Dear colleague,

Your electrons at 100 and 300 kV lie on opposite sides of the convergence limit of the energy's expansion in momentum, yet one closed formula gives both wavelengths.

**Elimination.** Take an electron of mass $m$, accelerated from rest through a voltage $U$ into a field-free region of zero potential energy. Its kinetic energy is $E=eU>0$. For a plane wave of momentum $\mathbf p$ and total energy $mc^2+E$, the Dirac equation in the standard representation couples the upper and lower spinors through the Pauli matrices:

$$E\varphi=c\,\boldsymbol\sigma\cdot\mathbf p\,\chi,\qquad (E+2mc^2)\chi=c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi .$$

Substituting $\chi$ from the second equation and using $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ gives, without approximation,

$$E\left(1+\frac{E}{2mc^2}\right)=\frac{p^2}{2m}.$$

**Scaling.** The quantities $E,p,m,c$ form two independent dimensionless groups, $\epsilon=E/mc^2$ and $x=p/mc$, related by $x^2=\epsilon(\epsilon+2)$. At fixed $p$, large $m$ or $c$ therefore means small $x$, and $m\to0$ means large $x$. The weight ratio $\chi^\dagger\chi/\varphi^\dagger\varphi=\epsilon/(\epsilon+2)$ rises from $\epsilon/2$ at small $\epsilon$ towards 1.

**Energy.** The positive root $\epsilon=\sqrt{1+x^2}-1$ has the binomial expansions

$$E=\frac{p^2}{2m}-\frac{p^4}{8m^3c^2}+\dots\quad(x\ll1),$$

$$E=cp-mc^2+\frac{m^2c^3}{2p}-\dots\quad(x\gg1).$$

Branch points at $x=\pm i$ fix the radius of convergence. By Stirling's formula the $n$th binomial coefficient falls in magnitude as $n^{-3/2}$, so the first series converges for $p\le mc$ and the second for $p\ge mc$; each diverges outside its range. The crossover is $eU=(\sqrt2-1)mc^2$, or 212 kV.

**Wavelength.** Planck's constant supplies the length $h/mc=$ 2.426 pm, and

$$\lambda=\frac hp=\frac{h/mc}{\sqrt{\epsilon(\epsilon+2)}}.$$

With $\lambda_0=h/\sqrt{2mE}$, the limits are

$$\lambda=\lambda_0\left(1-\frac\epsilon4+\frac{3\epsilon^2}{32}-\dots\right)\quad(\epsilon\ll2),$$

$$\lambda=\frac{hc}{E}\left(1-\frac1\epsilon+\dots\right)\quad(\epsilon\gg2).$$

The leading terms cross at $\epsilon=2$, or 1022 kV. This is also the first series' radius of convergence, set by the singularity at $\epsilon=-2$. The voltage sensitivity

$$\frac{d\ln\lambda}{d\ln U}=-\frac{1+\epsilon}{2+\epsilon}$$

runs from $-1/2$ to $-1$, passing $-3/4$ at that crossover. Since $\lambda_0/\lambda=\sqrt{1+\epsilon/2}$, the nonrelativistic wavelength is too long by a fraction $\delta$ at $\epsilon=2\delta(2+\delta)$. For 1% this happens at 20.5 kV.

| Quantity | 100 kV | 300 kV |
|---|---|---|
| $\epsilon$ | 0.196 | 0.587 |
| $x$ | 0.656 | 1.23 |
| Weight ratio | 0.0891 | 0.227 |
| $\lambda_0$ (pm) | 3.878 | 2.239 |
| $\lambda_0(1-\epsilon/4)$ (pm) | 3.689 | 1.910 |
| $\lambda$ (pm) | 3.701 | 1.969 |
| $d\ln\lambda/d\ln U$ | −0.545 | −0.613 |

At 300 kV the small-momentum series for $E$ diverges, whereas the small-$\epsilon$ series for $\lambda$ converges at both voltages.

The voltage $U$ is varied in the logarithmic plot of the electron's exact wavelength $\lambda$ and its two leading terms, $\lambda_0$ and $hc/E$. The exact curve lies below both and bends from slope $-1/2$ to slope $-1$ around their crossing at 1022 kV. Your two voltages straddle the limit $p=mc$ of the energy series at 212 kV, but both lie well below that crossing, which limits the small-$\epsilon$ series for $\lambda$.

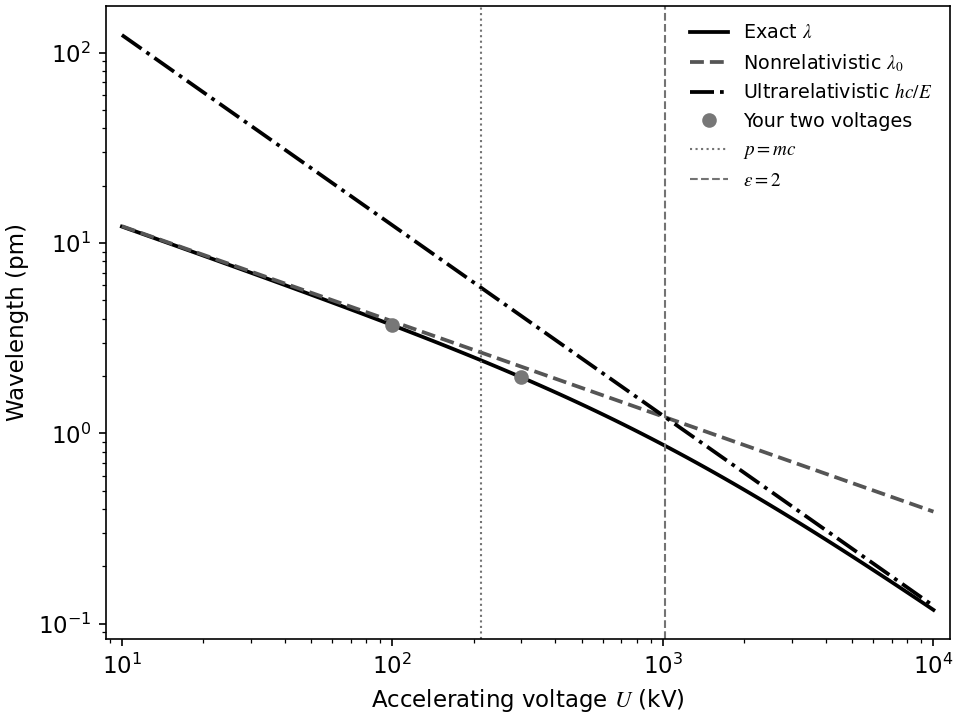

**Two bands.** Define a model semiconductor with gap $E_g$, wave number $k$ and constant coupling velocity $v$ by

$$H=\begin{pmatrix}0&\hbar vk\\ \hbar vk&-E_g\end{pmatrix},$$

with energies measured from the conduction-band edge. Eliminating the valence amplitude gives $E(E+E_g)=\hbar^2v^2k^2$. With $m^*=E_g/2v^2$ this is the Kane law,

$$E\left(1+\frac{E}{E_g}\right)=\frac{\hbar^2k^2}{2m^*}.$$

The limits above carry over under $2mc^2\to E_g$, $m\to m^*$, $c\to v$ and $p\to\hbar k$. The expansion about the parabolic band thus converges up to $k_c=\sqrt{m^*E_g/2}/\hbar$, where $E=(\sqrt2-1)E_g/2$. For assumed values $E_g=$ 1 eV and $m^*/m=$ 0.05, the model has $k_c=$ 0.573 nm⁻¹, and reaches at 0.207 eV the crossover that your beam reaches at 212 keV.